# Solution key: orbital polarisation in a model cobalt contact film

## Question

A model cobalt contact film is assumed to be ferromagnetic, with collinear spins along $z$ and the majority spin up. Angular momenta are in units of $\hbar$. Let $n_{m\sigma}$ be the occupation of the 3d orbital with magnetic quantum number $m$ and spin $\sigma$, and let

$$L_\sigma=\sum_m m\,n_{m\sigma},\qquad L=L_\uparrow+L_\downarrow$$

per atom. The orbital magnetic moment is $-\mu_B L$.

Two runs of a first-principles calculation include spin-orbit coupling. The second also includes the orbital-polarisation energy $E_{OP}=-\tfrac12 BL^2$. The readings are made up for this exercise and rounded to the third decimal.

| Run | $B$ (meV) | $L_\uparrow$ | $L_\downarrow$ |
|---|---|---|---|
| 0 | 0 | −0.024 | 0.104 |
| 1 | 100 | −0.017 | 0.135 |

Each reading has an independent standard error $\sigma$ = 0.0005, rounding included.

Find the spin-orbit parameter $\xi$, the orbital susceptibilities $\chi_\uparrow$ and $\chi_\downarrow$, and the value of $B$ at which orbital order becomes spontaneous. Derive the errors of all results and check the model against the data.

**Premises.**

- Without spin-orbit coupling and orbital polarisation, $L_\uparrow=L_\downarrow=0$.
- A perturbation $-h_\sigma l_z$ in spin channel $\sigma$ gives $L_\sigma=\chi_\sigma h_\sigma$, with $\chi_\sigma>0$. The response is linear, and the $\chi_\sigma$ are the same in both runs.
- Of the coupling $\xi\,\mathbf l\cdot\mathbf s$, the part $\xi l_z s_z$ is kept.

## (a) The model equations [5 marks]

The orbital-polarisation energy shifts each level by

$$\frac{\partial E_{OP}}{\partial n_{m\sigma}}=-BL\,m .$$

This is the perturbation $-BL\,l_z$, equal in both spin channels. Spin-orbit coupling adds $+\tfrac12\xi l_z$ for spin up and $-\tfrac12\xi l_z$ for spin down. Hence

$$L_\uparrow=\chi_\uparrow\left(BL-\tfrac12\xi\right),\qquad L_\downarrow=\chi_\downarrow\left(BL+\tfrac12\xi\right).$$

Define $\chi_L=\chi_\uparrow+\chi_\downarrow$. Adding the two equations gives

$$L=\frac{L_0}{1-B\chi_L},\qquad L_0=\tfrac12\xi(\chi_\downarrow-\chi_\uparrow),$$

for $B\chi_L<1$. The difference $D=L_\downarrow-L_\uparrow$ obeys

$$D=D_0+(\chi_\downarrow-\chi_\uparrow)BL,\qquad D_0=\tfrac12\xi\chi_L .$$

**Stability.** Set $\xi=0$. The energy that reproduces the linear response is

$$\mathcal E=\frac{L_\uparrow^2}{2\chi_\uparrow}+\frac{L_\downarrow^2}{2\chi_\downarrow}-\frac{BL^2}{2}.$$

At fixed $L$ its minimum lies at $L_\sigma=\chi_\sigma L/\chi_L$, where

$$\mathcal E=\frac12\left(\frac1{\chi_L}-B\right)L^2 .$$

The state $L=0$ therefore loses stability at $B_c=1/\chi_L$. If the next term of the energy is a positive quartic one, spontaneous order grows continuously from zero at this point.

## (b) Inversion [4 marks]

Subscripts 0 and 1 on $L$ and $D$ denote the runs. The readings give

- $L_0$ = 0.080 and $L_1$ = 0.118,
- $D_0$ = 0.128 and $D_1$ = 0.152.

With $B_1$ the value of $B$ in run 1, the enhancement formula gives

$$\chi_L=\frac{1}{B_1}\left(1-\frac{L_0}{L_1}\right),\qquad \xi=\frac{2D_0}{\chi_L}.$$

In run 0 the magnitudes of $L_\uparrow$ and $L_\downarrow$ are in the ratio $\chi_\uparrow:\chi_\downarrow$. With $s=+1$ for spin down and $s=-1$ for spin up,

$$\chi_s=\frac{\chi_L}{2}\left(1+s\frac{L_0}{D_0}\right).$$

These formulas use $L_0$, $D_0$ and $L_1$. The fourth quantity, $D_1$, remains free as a check.

## (c) Errors [5 marks]

All errors are propagated to first order. Each sum or difference of two readings has the standard error $\sigma_L=\sqrt2\,\sigma$ = 0.00071. The sum and the difference from one run are uncorrelated, because their covariance is $\sigma^2-\sigma^2=0$.

The derivatives of $\chi_L$ are $-1/(B_1L_1)$ with respect to $L_0$ and $L_0/(B_1L_1^2)$ with respect to $L_1$. Therefore

$$\sigma_{\chi_L}=\sigma_L\frac{\sqrt{L_0^2+L_1^2}}{B_1L_1^2}.$$

Since $D_0$ is uncorrelated with $L_0$ and $L_1$,

$$\left(\frac{\sigma_\xi}{\xi}\right)^2=\left(\frac{\sigma_L}{D_0}\right)^2+\left(\frac{\sigma_{\chi_L}}{\chi_L}\right)^2 .$$

The channel susceptibilities contain $L_0$ twice, so its two contributions are added before squaring:

$$\left(\frac{\sigma_{\chi_s}}{\chi_s}\right)^2=\sigma_L^2\left\{\left[\frac{s}{D_0+sL_0}-\frac1{L_1-L_0}\right]^2+\left[\frac{L_0}{L_1(L_1-L_0)}\right]^2+\left[\frac{L_0}{D_0(D_0+sL_0)}\right]^2\right\}.$$

Finally, $B_c=1/\chi_L$ has the same relative error as $\chi_L$.

| Parameter | Value | Standard error | Unit |
|---|---|---|---|
| $\chi_L$ | 3.22 | 0.072 | eV⁻¹ |
| $\chi_\uparrow$ | 0.604 | 0.022 | eV⁻¹ |
| $\chi_\downarrow$ | 2.62 | 0.052 | eV⁻¹ |
| $\xi$ | 79.5 | 1.8 | meV |
| $B_c$ | 311 | 7.0 | meV |

The errors of $\xi$ and $\chi_L$ are anticorrelated. Their product $\xi\chi_L=2D_0$ has a relative error of 0.55 %, smaller than the 2.2 % of $\chi_L$ alone.

## (d) Check and consequences [4 marks]

**Check.** Eliminating the parameters from the equation for $D$ gives a prediction for run 1:

$$D_1^{\rm pred}=D_0+\frac{L_0(L_1-L_0)}{D_0}.$$

Its value is 0.15175. The deviation $\delta=D_1-D_1^{\rm pred}$ has the error

$$\sigma_\delta=\sigma_L\left\{1+\left[1-\frac{L_0(L_1-L_0)}{D_0^2}\right]^2+\left[\frac{L_1-2L_0}{D_0}\right]^2+\left[\frac{L_0}{D_0}\right]^2\right\}^{1/2}.$$

Numerically, $\delta$ = 0.00025 and $\sigma_\delta$ = 0.00104. The deviation is smaller than its standard error, so the readings are consistent with the model.

**Enhancement.** In run 1, $B_1\chi_L$ = 0.322. This is below 1, so the film is on the stable side of the threshold. The orbital moment is enhanced by the factor $L_1/L_0$ = 1.48.

**Extrapolation.** For the enhancement factor $F=1/(1-B\chi_L)$ at a chosen $B$,

$$\frac{\sigma_F}{F}=\frac{B\chi_L}{1-B\chi_L}\,\frac{\sigma_{\chi_L}}{\chi_L}.$$

The relative error of $F$ exceeds that of $\chi_L$ once $B\chi_L>\tfrac12$, and this first-order estimate diverges as $B\chi_L\to1$ from below. At $B=2B_1$ the inferred parameters give $F$ = 2.81 with a standard error of 0.11. Here the relative error is 1.81 times that of $\chi_L$.

The spin-up contribution $L_\uparrow$ changes sign at $B$ = 191 meV, so that beyond this value both spin channels contribute to $L$ with the same sign. The curves follow the model equations as $B$ varies, with $\xi$ = 79.5 meV, $\chi_\uparrow$ = 0.604 eV⁻¹ and $\chi_\downarrow$ = 2.62 eV⁻¹ held fixed, and the points are the readings of the two runs.

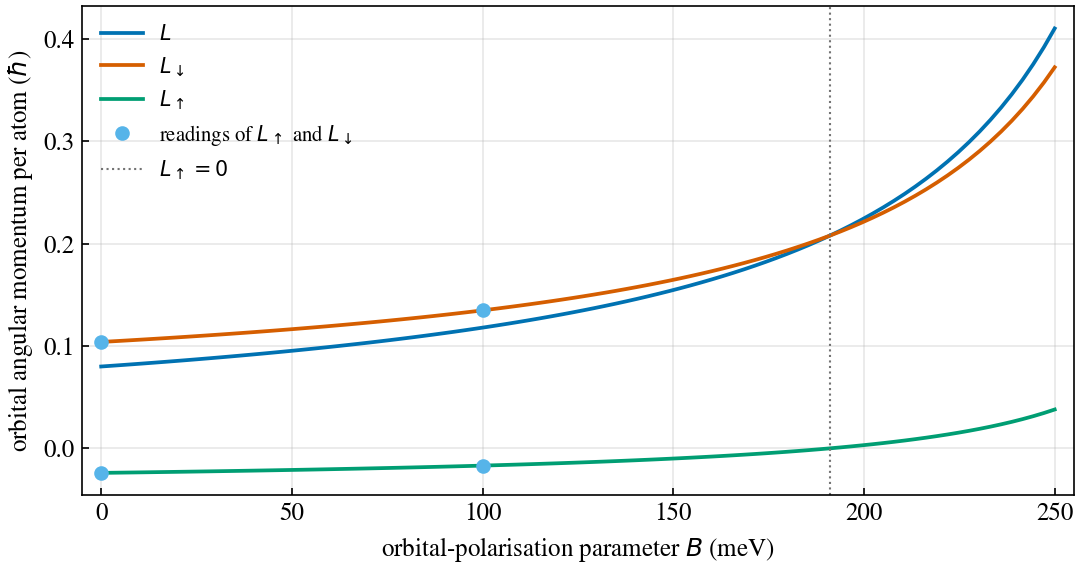

**Final answer.** The model film has $\xi$ = 79.5 ± 1.8 meV and $\chi_L$ = 3.22 ± 0.072 eV⁻¹. Its orbital instability lies at $B_c$ = 311 ± 7.0 meV.